\section*{Reciprocal rods of a superstructure: matrix and Wood notation}

\subsection*{Conventions}

The surface lies in the $xy$ plane, and $\hat{\mathbf z}$ is its outward normal. The substrate has the primitive in-plane vectors $\mathbf a_1,\mathbf a_2$ and the overlayer has the primitive vectors $\mathbf b_1,\mathbf b_2$. The Cartesian components of each pair form the \emph{rows} of a $2\times2$ matrix, $A$ or $B$. The superstructure matrix $G$ is defined by
\begin{equation}\label{eq:G}
\mathbf b_i=\sum_j G_{ij}\,\mathbf a_j,\qquad\text{that is,}\qquad B=GA .
\end{equation}
Both pairs are linearly independent, so $\det G\neq0$. The reciprocal vectors lie in the plane, obey $\mathbf a_i^*\cdot\mathbf a_j=\mathbf b_i^*\cdot\mathbf b_j=2\pi\delta_{ij}$, and form the rows of $A^*$ and $B^*$. The unit matrix is $\mathbf 1$.

The scattering vector is the incident minus the outgoing wave vector. We write it as
\begin{equation}\label{eq:q}
\mathbf q=h\,\mathbf a_1^*+k\,\mathbf a_2^*+q_z\hat{\mathbf z},
\end{equation}
with real indices $h,k$ that refer to the substrate throughout. Scattering is taken to be elastic and kinematic: a plane wave is scattered once by atoms at rest. The amplitude is then $\sum_s f_s\exp(i\mathbf q\cdot\mathbf r_s)$, where $f_s$ is the amplitude of atom $s$ for the X-rays, electrons or neutrons used.

\subsection*{Problem 1. Why a plane lattice scatters on rods}

A slab of finite thickness consists of $N\times N$ identical cells at $u_1\mathbf a_1+u_2\mathbf a_2$, with $u_1,u_2=0,\dots,N-1$. Find the intensity, and locate it in reciprocal space for large $N$.

\paragraph{Solution.}
Let $F(\mathbf q)=\sum_s f_s\exp(i\mathbf q\cdot\mathbf r_s)$ be the sum over the atoms of one cell, at all depths. By \eqref{eq:q}, the cell $(u_1,u_2)$ contributes $F$ times the phase factor $\exp[2\pi i(hu_1+ku_2)]$. The sum over cells is a product of two geometric series, and its squared modulus gives
\begin{equation}\label{eq:laue}
I=|F(\mathbf q)|^2L_N(h)L_N(k),\qquad
L_N(h)=\Bigl|\sum_{u=0}^{N-1}e^{2\pi ihu}\Bigr|^2=\frac{\sin^2N\pi h}{\sin^2\pi h}.
\end{equation}
The function $L_N$ has period 1. It reaches $N^2$ at integer $h$ and has its nearest zeros a distance $1/N$ away. Its integral over one period is $N$, because the cross terms of the squared sum integrate to zero. At fixed non-integer $h$, the ratio $L_N/N$ is at most $1/(N\sin^2\pi h)$ and tends to zero. Hence $L_N/N$ tends to a row of delta functions of unit weight at the integers.

For large $N$ the intensity therefore collects at integer $h$ and $k$. No lattice translation has a $z$ component, so the lattice sum puts no condition on $q_z$. Each point of the plane reciprocal lattice extends into a line normal to the surface, called a rod. The lattice fixes where the rods stand, and $|F|^2$ fixes the intensity along them.

\subsection*{Problem 2. The reciprocal basis of the overlayer}

Express $\mathbf b_1^*,\mathbf b_2^*$ through $\mathbf a_1^*,\mathbf a_2^*$. Find a test that decides whether a point $(h,k)$ lies on a rod of the overlayer.

\paragraph{Solution.}
In matrix form the definitions of the reciprocal vectors read $A^*A^{\mathsf T}=B^*B^{\mathsf T}=2\pi\mathbf 1$. Thus $A^*=2\pi(A^{-1})^{\mathsf T}$ and $B^*=2\pi(B^{-1})^{\mathsf T}$. Since $B^{-1}=A^{-1}G^{-1}$, and transposition reverses the order of a product,
\begin{equation}\label{eq:recip}
B^*=(G^{-1})^{\mathsf T}A^* .
\end{equation}
By Problem 1, applied to the overlayer, its rods have the in-plane positions $m\mathbf b_1^*+n\mathbf b_2^*$ with integer $m,n$. Inserting \eqref{eq:recip} and comparing with \eqref{eq:q} gives the row vector $(h,k)=(m,n)(G^{-1})^{\mathsf T}$. In columns,
\begin{equation}\label{eq:test}
\begin{pmatrix}h\\k\end{pmatrix}=G^{-1}\begin{pmatrix}m\\n\end{pmatrix},
\qquad
G\begin{pmatrix}h\\k\end{pmatrix}=\begin{pmatrix}m\\n\end{pmatrix}.
\end{equation}
The second form is the test: $(h,k)$ lies on an overlayer rod if and only if $G$ maps it to a pair of integers. A rod with integer $h$ and $k$ is called integer-order, and any other rod is called fractional-order.

\subsection*{Problem 3. Cell areas and the number of rods}

A substrate zone is the cell $0\le h<1$, $0\le k<1$, or a copy of it shifted by integers. Find the ratio of the cell areas and the number of overlayer rods per zone.

\paragraph{Solution.}
The cell areas are $\Omega_a=|\det A|$ and $\Omega_b=|\det B|$. The reciprocal cells have the areas $\Omega_a^*=(2\pi)^2/\Omega_a$ and $\Omega_b^*=(2\pi)^2/\Omega_b$. Taking determinants in \eqref{eq:G} gives
\begin{equation}\label{eq:area}
\frac{\Omega_b}{\Omega_a}=\frac{\Omega_a^*}{\Omega_b^*}=|\det G| .
\end{equation}
There is one overlayer rod per area $\Omega_b^*$, and a zone has the area $\Omega_a^*$. For any $G$, the \emph{mean} number of overlayer rods per zone is therefore $|\det G|$.

Now let $G$ have integer entries. Adding integers to $h$ and $k$ then adds integers to $m$ and $n$ in \eqref{eq:test}, so all zones hold the same pattern. The number in each zone must equal the mean. Each zone thus contains $|\det G|$ rods, of which one is integer-order and $|\det G|-1$ are fractional-order. This count includes rods on which $F$ vanishes.

\subsection*{Problem 4. Simple, coincidence and incommensurate overlayers}

Show that overlayer and substrate share two independent translations if and only if all entries of $G$ are rational. Classify overlayers accordingly, and examine $G=\tfrac32\mathbf 1$ and $G=\sqrt2\,\mathbf 1$.

\paragraph{Solution.}
Let the entries be rational, with a common denominator $d$. Then $dG$ is an integer matrix, and $d\mathbf b_1,d\mathbf b_2$ belong to both lattices. Conversely, two independent common translations can be written as the rows of $PB=QA$, with nonsingular integer matrices $P$ and $Q$. It follows that $G=P^{-1}Q$, whose entries are rational. If the two translations are a primitive basis of the common lattice, Problem 3 gives $|\det Q|$ rod positions per zone for the combined system. Three classes result.

\begin{itemize}
\item \emph{Simple:} all entries of $G$ are integers. Every overlayer translation is a substrate translation, and the common cell is the overlayer cell.
\item \emph{Coincidence:} all entries are rational, and at least one is not an integer. A common cell exists and contains several overlayer cells.
\item \emph{Incommensurate:} at least one entry is irrational. There is no common two-dimensional cell. One direction can still be shared, as $\mathbf a_2$ is for $G=\mathrm{diag}(\sqrt2,1)$.
\end{itemize}

Other primitive bases are $UB$ and $VA$, where $U$ and $V$ are integer matrices of determinant $\pm1$ and so have integer inverses. They turn $G$ into $UGV^{-1}$, which has the same class and the same $|\det G|$.

For $G=\tfrac32\mathbf 1$, the vector $u_1\mathbf b_1+u_2\mathbf b_2$ is a substrate translation when $u_1$ and $u_2$ are both even. Hence $Q=3\cdot\mathbf 1$, and the combined system has nine rod positions per zone. The overlayer's own rods stand at $(2m/3,2n/3)$. The zones starting at $(0,0)$, $(1,0)$, $(0,1)$ and $(1,1)$ hold 4, 2, 2 and 1 of them, with the mean $9/4=\det G$.

For $G=\sqrt2\,\mathbf 1$ the determinant is 2, yet no nonzero translation is shared, since $\sqrt2\,u$ is irrational for every nonzero integer $u$. The class must be read from the entries of $G$, because the determinant does not decide it.

\subsection*{Problem 5. From Wood notation to the matrix}

The Wood symbol $(p\times r)R\varphi$ denotes a cell with edges $\mathbf w_1,\mathbf w_2$, obtained by stretching $\mathbf a_1$ by $p$ and $\mathbf a_2$ by $r$ and turning both counterclockwise by $\varphi$. A zero angle is omitted. A prefix c adds a lattice point at the cell centre; without it the cell is primitive. Find $G$ in both cases.

\paragraph{Solution.}
Let $\gamma$, between 0 and $\pi$, be the counterclockwise angle from $\mathbf a_1$ to $\mathbf a_2$. Choose axes with $\mathbf a_1=a_1(1,0)$ and $\mathbf a_2=a_2(\cos\gamma,\sin\gamma)$. Comparing components shows that a unit vector at the angle $\theta$ is
\begin{equation}
(\cos\theta,\sin\theta)=\frac{\sin(\gamma-\theta)}{a_1\sin\gamma}\,\mathbf a_1+\frac{\sin\theta}{a_2\sin\gamma}\,\mathbf a_2 .
\end{equation}
The edge $\mathbf w_1$ has length $pa_1$ and angle $\varphi$. The edge $\mathbf w_2$ has length $ra_2$ and angle $\gamma+\varphi$. Their coefficients are the rows of
\begin{equation}\label{eq:wood}
G_{\mathrm W}=\frac1{\sin\gamma}
\begin{pmatrix}
p\sin(\gamma-\varphi)&p\,(a_1/a_2)\sin\varphi\\
-r\,(a_2/a_1)\sin\varphi&r\sin(\gamma+\varphi)
\end{pmatrix}.
\end{equation}
The identity $\sin(\gamma-\varphi)\sin(\gamma+\varphi)+\sin^2\varphi=\sin^2\gamma$ gives $\det G_{\mathrm W}=pr$.

For a primitive cell, $G=G_{\mathrm W}$. For example, on a hexagonal lattice with $a_1=a_2$ and $\gamma=2\pi/3$, the symbol $(\sqrt3\times\sqrt3)R30^\circ$ gives the rows $(2,1)$ and $(-1,1)$. This is a simple overlayer with three rods per zone.

For a centred cell take $\mathbf b_1=(\mathbf w_1+\mathbf w_2)/2$ and $\mathbf b_2=\mathbf w_2$. These generate the centres and the corners, since $\mathbf w_1=2\mathbf b_1-\mathbf b_2$. Thus
\begin{equation}\label{eq:centred}
G=\begin{pmatrix}1/2&1/2\\0&1\end{pmatrix}G_{\mathrm W},\qquad \det G=\frac{pr}{2}.
\end{equation}
Both edges are turned by the same angle, so a Wood symbol requires a cell whose edges enclose the substrate angle $\gamma$. The matrix notation has no such requirement.

\subsection*{Problem 6. One domain of CO/Pt(111)-c$(4\times2)$}

Take the substrate to be the unreconstructed (111) face of an fcc crystal. Its lattice is hexagonal, with $a_1=a_2=a$, $\gamma=2\pi/3$ and one top-layer atom per cell. Find the matrix, the primitive cell and the rods of the c$(4\times2)$ overlayer. Does this lattice have a primitive Wood symbol?

\paragraph{Solution.}
Equation \eqref{eq:wood} gives $G_{\mathrm W}=\mathrm{diag}(4,2)$. Equation \eqref{eq:centred} then gives the matrix of this first domain:
\begin{equation}\label{eq:G1}
G_1=\begin{pmatrix}2&1\\0&2\end{pmatrix},\qquad
(G_1^{-1})^{\mathsf T}=\begin{pmatrix}1/2&0\\-1/4&1/2\end{pmatrix},\qquad
\det G_1=4 .
\end{equation}
The overlayer is simple, and its cell covers four top-layer atoms. With $\mathbf a_1\cdot\mathbf a_2=-a^2/2$, the vectors $\mathbf b_1=2\mathbf a_1+\mathbf a_2$ and $\mathbf b_2=2\mathbf a_2$ are perpendicular and have the lengths $\sqrt3\,a$ and $2a$. The primitive cell is a rectangle.

By \eqref{eq:recip}, $\mathbf b_1^*=\mathbf a_1^*/2$ and $\mathbf b_2^*=-\mathbf a_1^*/4+\mathbf a_2^*/2$. These are perpendicular too, with lengths $2\pi/(\sqrt3\,a)$ and $\pi/a$. The rod $(m,n)$ therefore has the following indices and distance $q_\parallel$ from the origin:
\begin{equation}\label{eq:rings}
(h,k)=\Bigl(\frac m2-\frac n4,\ \frac n2\Bigr),\qquad
q_\parallel=a^*\sqrt{\frac{m^2}{4}+\frac{3n^2}{16}},
\end{equation}
where $a^*=|\mathbf a_1^*|=4\pi/(\sqrt3\,a)$. The test \eqref{eq:test} requires $2h+k$ and $2k$ to be integers. Within one zone, $k=0$ allows $h=0$ or $1/2$, and $k=1/2$ allows $h=1/4$ or $3/4$. These are the four rods predicted by \eqref{eq:area}.

A primitive Wood cell would need $pr=4$, so the squared lengths of its edges would multiply to $16a^4$. Overlayer vectors have the squared lengths $(3u_1^2+4u_2^2)a^2$, whose smallest nonzero values are $3a^2$, $4a^2$ and $7a^2$. The product $16a^4$ requires both edges to have the length $2a$. The vectors of this length are $\pm\mathbf b_2$, which are collinear. No primitive Wood symbol exists for this lattice.

\subsection*{Problem 7. The three rotational domains}

The fcc (111) face has six point operations about a top-layer atom: the rotations by $0$, $2\pi/3$ and $4\pi/3$, and three mirrors perpendicular to the close-packed rows. Find the distinct orientations of the overlayer lattice. Assume that all occur as large domains whose intensities add, and find the combined pattern.

\paragraph{Solution.}
The mirror perpendicular to $\mathbf a_2$ sends $\mathbf a_1$ to $\mathbf a_1+\mathbf a_2$ and $\mathbf a_2$ to $-\mathbf a_2$. It keeps $\mathbf b_1$ and reverses $\mathbf b_2$, so it maps the overlayer lattice onto itself. Each of the six operations is a rotation, or this mirror followed by a rotation. There are thus at most three orientations.

The rotation by $2\pi/3$ sends $\mathbf a_1$ to $\mathbf a_2$ and $\mathbf a_2$ to $-\mathbf a_1-\mathbf a_2$. It replaces $A$ by $CA$, and hence $B=G_1A$ by $G_1CA$. The other domains have the matrices $G_2=G_1C$ and $G_3=G_1C^2$:
\begin{equation}
C=\begin{pmatrix}0&1\\-1&-1\end{pmatrix},\quad
G_2=\begin{pmatrix}-1&1\\-2&-2\end{pmatrix},\quad
G_3=\begin{pmatrix}-1&-2\\2&0\end{pmatrix}.
\end{equation}
Each has the determinant 4. Besides the shared rod $(0,0)$, the test \eqref{eq:test} gives these rods in one zone:

\begin{center}
\begin{tabular}{cll}
\hline
Domain & Must be integers & Fractional-order rods\\
\hline
1 & $2h+k$, $2k$ & $(\frac12,0)$, $(\frac14,\frac12)$, $(\frac34,\frac12)$\\
2 & $k-h$, $2h+2k$ & $(\frac12,\frac12)$, $(\frac14,\frac14)$, $(\frac34,\frac34)$\\
3 & $h+2k$, $2h$ & $(0,\frac12)$, $(\frac12,\frac14)$, $(\frac12,\frac34)$\\
\hline
\end{tabular}
\end{center}

The three sets have no member in common. The three orientations are therefore distinct, and each fractional-order rod belongs to a single one of them. The combined pattern has $1+3\times3=10$ rods per zone.

The three half-order rods together are those of a $(2\times2)$ overlayer, for which $G=2\cdot\mathbf 1$. The six quarter-order rods distinguish c$(4\times2)$ from it.

The ten rods do not form a lattice, because the difference $(\frac14,\frac12)-(\frac14,\frac14)=(0,\frac14)$ is not among them. This difference and $(\frac14,\frac14)$ generate all multiples of $\frac14$ in both indices. The smallest lattice containing the pattern is thus that of a $(4\times4)$ cell, with six of its 16 positions empty. Equation \eqref{eq:area} must be applied to each domain separately.

\subsection*{Problem 8. Rings and intensities for a model of the CO layer}

Assume a model with $a=0.28$ nm, an undistorted substrate and two CO molecules per cell, each treated as a point scatterer of amplitude $f$. One is assumed to sit above a top-layer atom at the origin. The other is assumed to sit at the in-plane position $\boldsymbol\tau=(\mathbf b_1+\mathbf b_2)/2$ and to be lower by an assumed $\Delta=0.05$ nm. Find the fractional-order rods with $q_\parallel<a^*$ and their intensities. What changes for $\Delta=0$?

\paragraph{Solution.}
The position $\boldsymbol\tau=\mathbf a_1+\frac32\mathbf a_2$ lies midway between two neighbouring top-layer atoms, on a bridge site. The coverage is two molecules per four atoms, or $1/2$. The mirror of Problem 7 sends $\boldsymbol\tau$ to $\boldsymbol\tau-\mathbf b_2$, so the filled cell also has three orientations.

Rotation preserves lengths, so the formula for $q_\parallel$ in \eqref{eq:rings} holds in each domain with its own indices $(m,n)$. The integer-order rods nearest the origin lie at $a^*=25.9$ nm$^{-1}$ in this model. Inside that radius the fractional-order rods form four rings, counted here over all three domains:

\begin{center}
\begin{tabular}{ccccc}
\hline
$(m,n)$ & $(q_\parallel/a^*)^2$ & $q_\parallel$ (nm$^{-1}$) & Rods & $m+n$\\
\hline
$(0,\pm1)$ & $3/16$ & 11.2 & 6 & odd\\
$(\pm1,0)$ & $1/4$ & 13.0 & 6 & odd\\
$(\pm1,\pm1)$ & $7/16$ & 17.1 & 12 & even\\
$(0,\pm2)$ & $3/4$ & 22.4 & 6 & even\\
\hline
\end{tabular}
\end{center}

By Problem 1, the undistorted substrate contributes nothing to these rods in the limit of large domains. On the rod $(m,n)$ we have $\mathbf q\cdot\boldsymbol\tau=\pi(m+n)$, so $F=f[1+(-1)^{m+n}e^{-iq_z\Delta}]$ and
\begin{equation}\label{eq:F}
|F|^2=4|f|^2\times
\begin{cases}
\cos^2(q_z\Delta/2),&m+n\ \text{even},\\
\sin^2(q_z\Delta/2),&m+n\ \text{odd}.
\end{cases}
\end{equation}
By \eqref{eq:laue}, the intensity integrated across a rod is proportional to $|F|^2$ times the number of cells with that orientation. At equal $q_z$, three fractional-order rods related by the rotations thus have intensities in the ratio of the three domain areas.

On the two inner rings, $|F|^2/|f|^2$ vanishes at $q_z=0$ and reaches its first maximum at $q_z=\pi/\Delta$, which is 62.8 nm$^{-1}$ in the model. On the two outer rings it has a maximum at $q_z=0$ and vanishes at $\pi/\Delta$.

The plot below shows $|F|^2/|f|^2$ along the fractional-order rods of the inner and outer rings, for the assumed $\Delta=0.05$ nm. The two curves oscillate in antiphase and add up to 4, so the inner rings are strongest where the outer rings vanish. Their common period, $2\pi/\Delta=126$ nm$^{-1}$, measures the height difference between the two molecules.

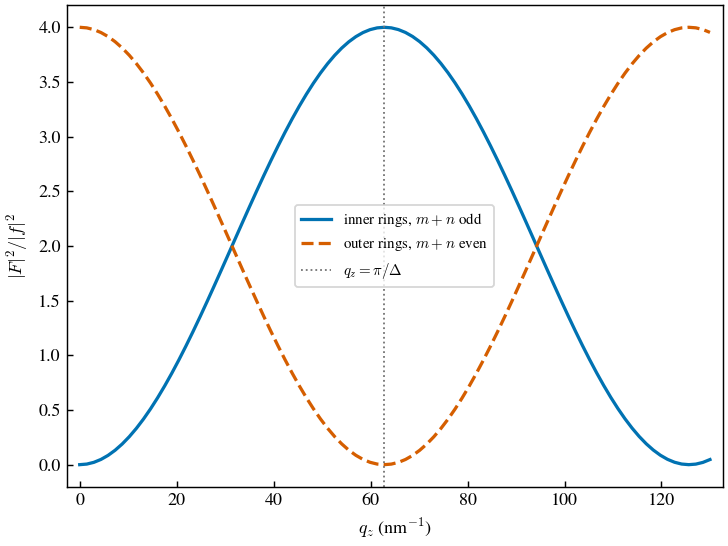

For $\Delta=0$ the two inner rings vanish at all $q_z$. The vector $\boldsymbol\tau$ is then a translation of the molecular layer, which has the primitive basis $\boldsymbol\tau,\mathbf b_2$ and the matrix
\begin{equation}
G'=\begin{pmatrix}1&3/2\\0&2\end{pmatrix},\qquad \det G'=2 .
\end{equation}
This is a coincidence overlayer. Applied to the indices \eqref{eq:rings}, $G'$ gives the pair $((m+n)/2,\,n)$, so the test \eqref{eq:test} keeps the rods with even $m+n$, in agreement with \eqref{eq:F}. A vector $u_1\boldsymbol\tau+u_2\mathbf b_2$ is a substrate translation when $u_1$ is even. The common lattice is therefore generated by $2\boldsymbol\tau=\mathbf b_1+\mathbf b_2$ and $\mathbf b_2$, and it is the c$(4\times2)$ lattice of \eqref{eq:G1}.